Torsion of a straight bar: Prandtl function, elliptical section, tungsten fibre

Conventions and premises

The bar is straight, with its axis along z. Its cross-section D is the same at every z, lies in the xy-plane, and is simply connected, so one closed smooth curve bounds it. Arc length s runs counterclockwise along this curve, and the outward normal is n = (dy/ds, −dx/ds).

The material is homogeneous, isotropic and linearly elastic with shear modulus G. Body forces are absent and the side surface carries no traction. The twist rate k > 0 is the angle of rotation per unit length, in radians, and the angle kz stays small along the whole bar. The ends are free to warp, and the applied end tractions are distributed like the stresses found below.

The torque T is counted positive when it acts about +z on a section whose outward normal is +z. ΔΦ stands for ∂²Φ/∂x² + ∂²Φ/∂y².

Problem 1. From twist to stress

Each section turns by the angle kz and may also move out of its plane by w(x, y):

  u_x = −kyz,  u_y = kxz,  u_z = w(x, y).

Find the stresses and the condition for equilibrium.

Solution. The normal strains ∂u_x/∂x, ∂u_y/∂y and ∂u_z/∂z vanish. The in-plane shear strain vanishes too, because ∂u_x/∂y + ∂u_y/∂x = −kz + kz = 0. Two stress components remain:

  τ_xz = G(∂w/∂x − ky),
  τ_yz = G(∂w/∂y + kx).

Neither depends on z, so the force balances along x and y hold. The balance along z requires

  ∂τ_xz/∂x + ∂τ_yz/∂y = 0.

Problem 2. The Prandtl function

Replace the two stresses by one function Φ, and find its differential equation and boundary condition.

Solution. The vector (τ_xz, τ_yz) has zero divergence in D and zero flux through the boundary. A function Φ(x, y) therefore exists with

  τ_xz = ∂Φ/∂y,  τ_yz = −∂Φ/∂x.

Equilibrium along z then holds identically. To eliminate w, differentiate the stresses of Problem 1 crosswise:

  ∂τ_xz/∂y − ∂τ_yz/∂x = G(−k − k) = −2Gk.

The mixed derivatives of w have cancelled. In terms of Φ the left side is ΔΦ, so

  ΔΦ = −2Gk in D.

On the side surface the z-component of the traction must vanish:

  0 = τ_xz n_x + τ_yz n_y = (∂Φ/∂y)(dy/ds) + (∂Φ/∂x)(dx/ds) = dΦ/ds.

Thus Φ is constant along the boundary. Adding a constant to Φ changes no stress, and the single boundary curve lets us choose

  Φ = 0 on the boundary.

This problem has one solution: the difference of two solutions is harmonic and zero on the boundary, hence zero everywhere by the maximum principle.

Conversely, a solution Φ yields a warping function. The required slopes are ∂w/∂x = τ_xz/G + ky and ∂w/∂y = τ_yz/G − kx. Their cross-derivatives agree because ΔΦ = −2Gk, and in a simply connected D this makes w single-valued.

Problem 3. Torque and torsion constant

Express the torque through Φ, and show that the section carries no net shear force.

Solution. The force along x is ∫ ∂Φ/∂y dA. By the divergence theorem it equals the boundary integral of Φ n_y, which is zero. The force along y vanishes in the same way.

The torque about the z axis is

  T = ∫ (x τ_yz − y τ_xz) dA = −∫ (x ∂Φ/∂x + y ∂Φ/∂y) dA.

Use the identity

  ∂(xΦ)/∂x + ∂(yΦ)/∂y = 2Φ + x ∂Φ/∂x + y ∂Φ/∂y.

The left side integrates to a boundary term containing Φ = 0. Hence

  T = 2 ∫ Φ dA.

The function Φ/(Gk) obeys Δ(Φ/(Gk)) = −2 with zero boundary values, so it depends on the shape and size of D alone. The torque can therefore be written

  T = GJk,  J = (2/(Gk)) ∫ Φ dA.

J is the torsion constant, with the dimension of length to the fourth power.

Problem 4. The elliptical bar

Let D be the ellipse x²/a² + y²/b² ≤ 1 with semi-axes a > b. Find Φ and J.

Solution. Try a function that vanishes on the boundary by construction:

  Φ = Φ₀ (1 − x²/a² − y²/b²).

Its Laplacian is the constant −2Φ₀(1/a² + 1/b²). Setting this equal to −2Gk gives

  Φ₀ = Gk a²b²/(a² + b²).

By the uniqueness shown in Problem 2, this is the solution. For the integral, put x = aρ cos t and y = bρ sin t, with dA = abρ dρ dt:

  ∫ Φ dA = Φ₀ ab · 2π ∫₀¹ (1 − ρ²) ρ dρ = πab Φ₀/2.

Then T = πab Φ₀, and

  J = πa³b³/(a² + b²).

For a = b = r the same steps give the round bar, J₀ = πr⁴/2.

Problem 5. Warping

Find w for the ellipse, with w = 0 at the centre.

Solution. The stresses are

  τ_xz = −2Φ₀y/b² = −2Gk a²y/(a² + b²),
  τ_yz = 2Φ₀x/a² = 2Gk b²x/(a² + b²).

The slopes from Problem 2 become

  ∂w/∂x = ky[1 − 2a²/(a² + b²)] = −ky(a² − b²)/(a² + b²),
  ∂w/∂y = kx[2b²/(a² + b²) − 1] = −kx(a² − b²)/(a² + b²).

Both integrate to

  w = −kxy (a² − b²)/(a² + b²).

For k > 0 the quadrants with xy > 0 move towards −z and the other two towards +z. Both axes of the ellipse stay in the plane. Since |xy| = abρ²|sin 2t|/2, the largest displacement lies on the boundary:

  w_max = (kab/2)(a² − b²)/(a² + b²).

With a = b the warping vanishes.

Problem 6. Where the stress is largest

Find the maximum of τ = √(τ_xz² + τ_yz²) in the ellipse at torque T.

Solution. In the coordinates of Problem 4,

  τ² = 4Φ₀²ρ² (cos²t/a² + sin²t/b²).

This grows with ρ, so the maximum lies on the boundary, ρ = 1. Since 1/b² > 1/a², the bracket is largest at sin²t = 1. These are the points (0, ±b), the ends of the minor axis, which are the boundary points nearest to the centre. There τ = 2Φ₀/b, and Φ₀ = T/(πab) gives

  τ_max = 2T/(πab²).

At the ends of the major axis τ = 2Φ₀/a, which is smaller by the factor b/a.

Problem 7. Slight ellipticity at fixed area

Compare the ellipse with a round bar of the same area and the same G, so that r² = ab. Write q = a/b.

Solution. The ratio of torsion constants is

  J/J₀ = 2ab/(a² + b²) = 2q/(1 + q²) = 1 − (q − 1)²/(1 + q²).

At the same torque the round bar has τ₀ = 2T/(πr³), so

  τ_max/τ₀ = r³/(ab²) = r/b = √q.

Put q = 1 + δ with small δ. The stiffness falls by δ²/2 to leading order, while the peak stress rises by δ/2. Ellipticity thus enters the stiffness in second order and the peak stress in first order.

Problem 8. A shear modulus for tungsten

Treat the fibre as a polycrystal with randomly oriented grains and no texture. Find G from the cubic elastic constants C11 = 522.39 GPa, C12 = 204.37 GPa and C44 = 160.58 GPa (room-temperature values listed by D. N. Blaschke).

Solution. Traceless strains form a five-dimensional space. On it the cubic crystal multiplies strain by C11 − C12 in two directions and by 2C44 in three, where an isotropic solid has 2G in all five. Averaging the stiffness over all orientations preserves its trace on this space, which gives the Voigt value

  G_V = (C11 − C12 + 3C44)/5 = 159.95 GPa.

Averaging the compliance in the same way gives the Reuss value

  G_R = 5/[4/(C11 − C12) + 3/C44] = 159.95 GPa.

The shear modulus of the random polycrystal lies between these two bounds. Their relative difference is 2.3 × 10⁻⁵, so we take the mean, G = 160.0 GPa.

Problem 9. The torsion-balance fibre

A tungsten fibre of length L = 50 cm has an elliptical section with widths 2a = 20.5 µm and 2b = 19.5 µm. It carries a pendulum with moment of inertia M = 100 g cm² about the fibre axis. Tension in the fibre, its own inertia and damping are left out.

(i) Find the torsion constant, the stiffness κ = T/θ and the period.
(ii) Find the peak stress and the warping at a twist θ = 0.01 rad.
(iii) How wrong is κ if the section is taken as round?

Solution (i). The torsion constant is J = πa³b³/(a² + b²) = 1.57 × 10⁴ µm⁴. With θ = kL and T = GJk,

  κ = GJ/L = 5.01 × 10⁻⁹ N m per radian.

The pendulum obeys M d²θ/dt² = −κθ, where t is now time. Its period is

  P = 2π√(M/κ) = 281 s.

Solution (ii). The twist rate is k = θ/L = 0.020 rad/m and the torque is T = κθ = 5.01 × 10⁻¹¹ N m. The peak shear stress, at the ends of the minor axis, is

  τ_max = 2T/(πab²) = 32.7 kPa.

The largest warping displacement is w_max = 0.0499 pm.

A round fibre of the same area would be stiffer by the factor (a² + b²)/(2ab), here by 0.13 percent. At equal torque the elliptical fibre has a peak stress higher by 2.5 percent.

Solution (iii). A round section of radius R has J₀ = πR⁴/2. Using it in place of J multiplies κ by

  f = R⁴(a² + b²)/(2a³b³).

Let m = (a + b)/2 and e = (a − b)/(a + b), so that a = m(1 + e) and b = m(1 − e). Three choices of R give:

• R = a, wide width only: f = (1 + e)(1 + e²)/(1 − e)³ ≈ 1 + 4e. Here κ comes out too large by 10.7 percent.
• R = b, narrow width only: f = (1 − e)(1 + e²)/(1 + e)³ ≈ 1 − 4e. Here κ comes out too small by 9.40 percent.
• R = m, mean of both widths: f = (1 + e²)/(1 − e²)³ ≈ 1 + 4e². Here κ comes out too large by 0.25 percent.

A torque computed from a measured angle as T = κθ carries the same factor f. For this fibre, reading both widths and averaging them reduces the error in κ to less than a tenth of that from either width alone.

Either width alone gives an error in κ that grows almost in proportion to e, whereas the mean width gives one that starts with zero slope and stays small. The plot shows f − 1 for the three choices of R against e; the vertical line marks this fibre, e = 0.025.

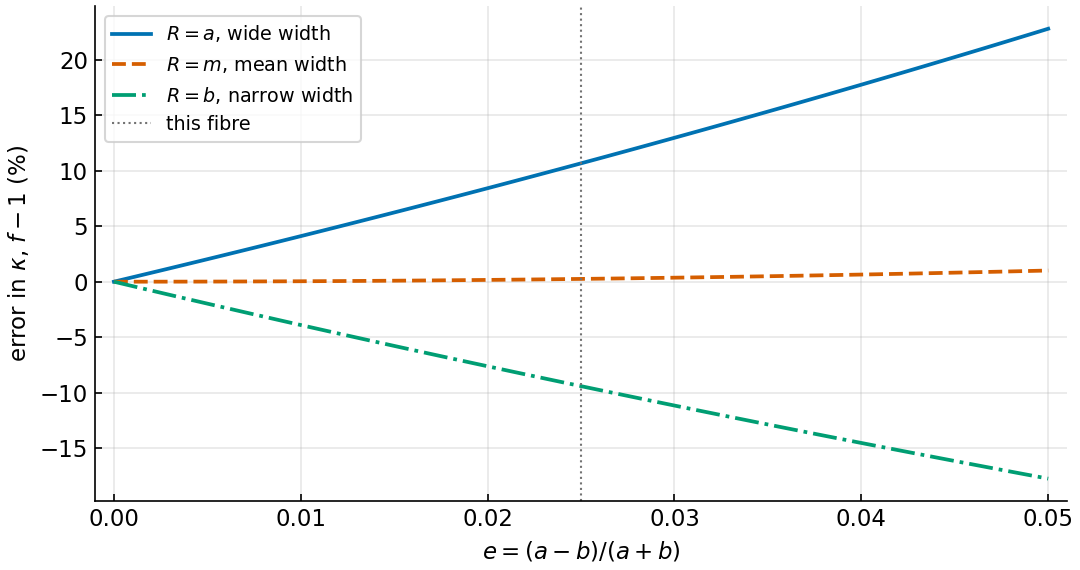

